# Flare beside a large clear half-plane

**Student:** A contact layer is dark nearly everywhere, and next to it sits a clear alignment-mark frame. I want the stray light that the frame puts on a contact a distance $x$ away from its edge. Why should that need an integral? The scattering falls as a power of distance, so I would put $x$ into the power law and stop.

**Lecturer:** The power law gives the stray light from one small patch of clear area. The frame has many patches, at different distances, and their contributions must be added. Let me state the premises first.

1. All lengths are measured at wafer scale. The mask is described by its map of clear area, and the edge of the clear region is straight.
2. Flare is an intensity in this model, and contributions from different patches add without interference.
3. A clear patch of area $dA$ produces, at distance $r$, the flare $K\,dA/r^p$. The value is a fraction of the sharp-image intensity in a large clear area. The constants $K>0$ and $p>2$ are the same everywhere in the field and in every direction.
4. The dark region transmits nothing. If it has openings, their flare is a separate term in the sum, and we calculate the frame's term.

Since the flare is a fraction, $K\,dA/r^p$ has no dimension. Hence $K$ has the dimension of length to the power $p-2$.

**Student:** Premise 3 is already in trouble. At $r=0$ your kernel is infinite.

**Lecturer:** We never use it there. The contact lies on the dark side at distance $x>0$ from the edge, so each clear patch is at least $x$ away. The power law has to hold for $r\ge x$, and that is all we ask of it. What the kernel does at shorter distances does not enter this result.

## Setting up the sum

**Student:** Then write the sum.

**Lecturer:** Put the origin at the contact. Let $u$ run perpendicular to the edge, towards the clear side, and let $v$ run parallel to the edge. The clear half-plane is $u\ge x$, with $v$ unrestricted. A patch at $(u,v)$ has distance $r=\sqrt{u^2+v^2}$, so

$$F(x)=K\int_x^\infty du\int_{-\infty}^{\infty}\frac{dv}{(u^2+v^2)^{p/2}} .$$

**Student:** An infinite clear area feeding one point. Why isn't the answer infinite?

**Lecturer:** That is what $p>2$ is for, and we will see it enter. First, scaling gives the shape of the answer. Write $u=x\alpha$ and $v=x\beta$. The area element gives $x^2$ and the kernel gives $x^{-p}$, while the limits become $\alpha\ge1$ and all $\beta$. So

$$F(x)=K\,x^{2-p}\int_1^\infty d\alpha\int_{-\infty}^{\infty}\frac{d\beta}{(\alpha^2+\beta^2)^{p/2}} .$$

The remaining double integral is a pure number that depends on $p$. If it is finite, the flare falls as $x^{2-p}$, two powers more slowly than the kernel. Your substitution of $x$ into the kernel would have given the wrong power, and the wrong dimension too.

**Student:** So for $p=3$, doubling the distance merely halves the flare?

**Lecturer:** Yes, because $x^{2-p}$ is then $1/x$. Now we need the number in front.

## The integral along the edge

**Lecturer:** Hold $u$ fixed and add up a thin clear strip parallel to the edge. With $v=ut$ and $dv=u\,dt$,

$$\int_{-\infty}^{\infty}\frac{dv}{(u^2+v^2)^{p/2}}
=u^{1-p}\,J_p,\qquad
J_p=\int_{-\infty}^{\infty}\frac{dt}{(1+t^2)^{p/2}} .$$

**Student:** You will now quote a table for $J_p$.

**Lecturer:** No, it takes three lines. The Gamma function is defined for $a>0$ by

$$\Gamma(a)=\int_0^\infty y^{a-1}e^{-y}\,dy .$$

Substitute $y=s(1+t^2)$ at fixed $t$, with $a=p/2$. Then $y^{a-1}dy=(1+t^2)^{p/2}s^{p/2-1}ds$, and dividing by $\Gamma(p/2)\,(1+t^2)^{p/2}$ gives

$$\frac{1}{(1+t^2)^{p/2}}=\frac{1}{\Gamma(p/2)}\int_0^\infty s^{p/2-1}e^{-s(1+t^2)}\,ds .$$

Insert this in $J_p$. The integrand is positive, so Tonelli's theorem lets us exchange the order of integration:

$$J_p=\frac{1}{\Gamma(p/2)}\int_0^\infty s^{p/2-1}e^{-s}\left[\int_{-\infty}^{\infty}e^{-st^2}dt\right]ds .$$

The bracket is the Gaussian integral $\sqrt{\pi/s}$. It lowers the power of $s$ by one half:

$$J_p=\frac{\sqrt\pi}{\Gamma(p/2)}\int_0^\infty s^{(p-1)/2-1}e^{-s}\,ds
=\frac{\sqrt\pi\;\Gamma\!\left(\frac{p-1}{2}\right)}{\Gamma\!\left(\frac p2\right)} .$$

**Student:** The last integral needs $(p-1)/2>0$. That says $p>1$, not $p>2$.

**Lecturer:** Correct. A single strip, infinitely long but thin, gives finite flare for $p>1$. The stronger condition comes from adding the strips.

## The integral away from the edge

**Lecturer:** The strips extend from $u=x$ to infinity:

$$F(x)=K J_p\int_x^\infty u^{1-p}\,du .$$

For $p\ne2$ and a finite upper limit $U$,

$$\int_x^U u^{1-p}\,du=\frac{x^{2-p}-U^{2-p}}{p-2} .$$

When $p>2$, the term $U^{2-p}$ tends to zero as $U\to\infty$. When $1<p<2$ it grows without bound. At $p=2$ the integral is $\ln(U/x)$, which also grows without bound. So the half-plane has finite flare for $p>2$, and then

$$\boxed{F(x)=K\,\frac{\sqrt\pi\;\Gamma\!\left(\frac{p-1}{2}\right)}{(p-2)\,\Gamma\!\left(\frac p2\right)}\;x^{2-p}}$$

**Student:** Show me $p=3$. I don't trust a formula with Gamma functions until it gives me something I can check.

**Lecturer:** Here $\Gamma(1)=1$ and $\Gamma(3/2)=\sqrt\pi/2$. With $p-2=1$, the boxed formula gives

$$F(x)=\frac{2}{x}\,K\qquad(p=3).$$

In this case $K$ is a length, and $F$ is a pure number, as required.

**Student:** You used the same $J_p$ to get both. I'd like a different route.

**Lecturer:** Use polar coordinates about the contact. Let $\theta$ be the angle from the perpendicular to the edge. In the direction $\theta$, with $-\pi/2<\theta<\pi/2$, the ray enters the clear region where $r\cos\theta=x$. The area element is $r\,dr\,d\theta$, so

$$F(x)=K\int_{-\pi/2}^{\pi/2}d\theta\int_{x/\cos\theta}^{\infty}r^{1-p}\,dr
=\frac{K\,x^{2-p}}{p-2}\int_{-\pi/2}^{\pi/2}\cos^{p-2}\theta\,d\theta .$$

For $p=3$ the angular integral is $\int\cos\theta\,d\theta=\sin(\pi/2)-\sin(-\pi/2)$, and $F=(2/x)\,K$ again. For $p=4$ it is $\int\cos^2\theta\,d\theta=\pi/2$, so $F=\pi K/(4x^2)$. The boxed formula gives the same, since $\sqrt\pi\,\Gamma(3/2)/[2\,\Gamma(2)]=\pi/4$.

## A region that is partly clear

**Student:** Suppose the region beyond the edge is filled with small chrome squares, leaving a clear fraction $d$. People would multiply by $d$. But the patches close to me count more than the distant ones. Why should the average be enough?

**Lecturer:** If the clear area were spread evenly, each $dA$ would be replaced by $d\,dA$, and linearity would give $d\,F(x)$ at once. For an actual pattern, your objection is sound, and we can bound the difference.

Divide the region into square cells of side $\Lambda$, each with clear fraction $d$. In one cell let $r_1$ be the smallest distance to the contact and $r_2$ the largest. Two points of the cell are at most a diagonal apart, so $r_2\le r_1+\sqrt2\,\Lambda$. Since $r_1\ge x$,

$$\frac{r_2}{r_1}\le 1+\frac{\sqrt2\,\Lambda}{x}\equiv q .$$

The patterned cell has clear area $d\Lambda^2$. Its flare $f$ therefore satisfies

$$\frac{K d\Lambda^2}{r_2^{\,p}}\le f\le\frac{K d\Lambda^2}{r_1^{\,p}} .$$

If the same cell were fully clear, its flare $f_0$ would satisfy

$$\frac{K\Lambda^2}{r_2^{\,p}}\le f_0\le\frac{K\Lambda^2}{r_1^{\,p}} .$$

Compare the upper bound of one with the lower bound of the other, both ways round:

$$q^{-p}\,d\,f_0\le f\le q^{\,p}\,d\,f_0 .$$

The factors $q^{\pm p}$ are the same for all cells, so the inequality survives summation:

$$q^{-p}\,d\,F(x)\le F_d(x)\le q^{\,p}\,d\,F(x).$$

**Student:** So the rule "multiply by $d$" is a limit.

**Lecturer:** Yes. As $\Lambda/x\to0$, $q\to1$ and $F_d/F\to d$. At a finite cell size the inequality tells you how far off the rule can be, wherever the chrome sits inside each cell.

## A frame that is not a half-plane

**Student:** My frame ends somewhere. You have given me the flare of an infinite area.

**Lecturer:** Each patch contributes a positive amount. A frame that lies wholly beyond the edge line is part of the half-plane, so its flare is below $F(x)$. The half-plane result is an upper bound for it.

For $p=3$ we can also do the finite case. Let the frame be a clear rectangle of width $w$, from $u=x$ to $u=x+w$, and of length $2b$, with the contact opposite the middle. Differentiation confirms that $v/(u^2\sqrt{u^2+v^2})$ has the $v$-derivative $(u^2+v^2)^{-3/2}$. Hence

$$\int_{-b}^{b}\frac{dv}{(u^2+v^2)^{3/2}}=\frac{2b}{u^2\sqrt{u^2+b^2}} .$$

Next,

$$\frac{d}{du}\left[-\frac{\sqrt{u^2+b^2}}{b^2u}\right]=\frac{1}{u^2\sqrt{u^2+b^2}} ,$$

and the rectangle's flare is

$$F_{\rm rect}(x)=\frac{2}{b}\,K\left[\frac{\sqrt{x^2+b^2}}{x}-\frac{\sqrt{(x+w)^2+b^2}}{x+w}\right].$$

**Student:** Let it grow, then. It had better return your half-plane.

**Lecturer:** As $w\to\infty$, the second term in the bracket tends to 1. Then as $b\to\infty$, $\sqrt{x^2+b^2}/b\to1$ and $1/b\to0$, which leaves $(2/x)\,K$.

## The frame beside the contact layer

**Student:** Now numbers. My exposure is at 365 nm. I notice that the wavelength is nowhere in your formulas.

**Lecturer:** It enters through the kernel's constants, which must be those for the exposure wavelength. We have no measured kernel here, so take a model lens. At 365 nm, assume $p=3$ and $K=$ 0.1 µm. The results belong to this model.

The frame is a clear rectangle 400 µm wide and 2000 µm long. The contact lies 40 µm from its long edge, opposite the middle. Let the frame's flare budget at the contact be 0.40 %.

The half-plane formula gives

$$F=\frac{2}{x}\,K,$$

which is 0.500 %. The finite rectangle gives 0.451 %, or 0.901 of the half-plane value.

**Student:** Both are over the budget. Do I move the contact?

**Lecturer:** That is one way. Solving this formula for the distance at which the half-plane meets the budget gives 50 µm. The rectangle's flare is smaller than the half-plane's, so that distance is sufficient for your frame.

**Student:** The layout is frozen. The contact stays where it is.

**Lecturer:** Then change the clear density. Fill the frame with square cells of side 1 µm, each containing one chrome square of side 0.5 µm. The clear fraction is

$$d=1-\left(\frac{\text{square side}}{\text{cell side}}\right)^2,$$

which is 0.750. Multiplying the rectangle's flare by $d$ gives 0.338 %.

**Student:** And your bound? The cells are not infinitely small.

**Lecturer:** The cell argument used $r_1\ge x$, which also holds for every cell of the rectangle. So the same factors apply to $d\,F_{\rm rect}$. Here $q^3$ is 1.11, and the patterned frame's flare lies between 0.305 % and 0.375 %.

| Frame model | Flare at the contact (%) |
|---|---|
| Clear half-plane | 0.500 |
| Clear rectangle | 0.451 |
| Patterned rectangle, upper bound | 0.375 |

Even the upper bound is below the budget of 0.40 %. In this model, the chrome squares bring the frame's flare within budget without moving the contact.

The plot below shows the flare of the three frame models against the distance $x$ from the edge, for $p=3$, $K=$ 0.1 µm and the same frame size and chrome pattern. At the contact's distance of 40 µm, both clear models lie above the budget, while the upper bound for the patterned frame lies below it. The clear rectangle meets the budget closer to the edge than the half-plane does, but still beyond the contact.

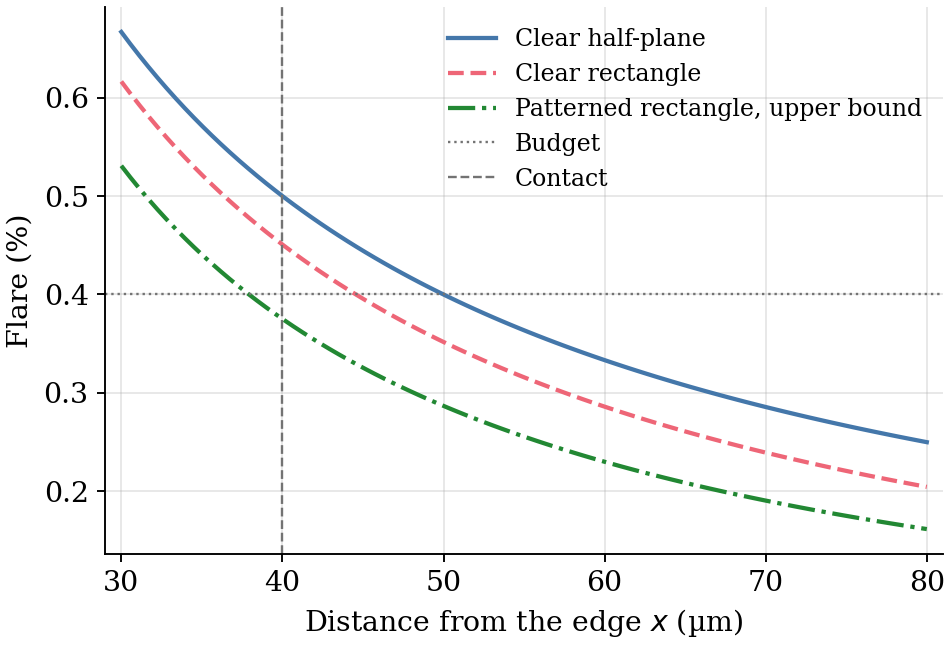

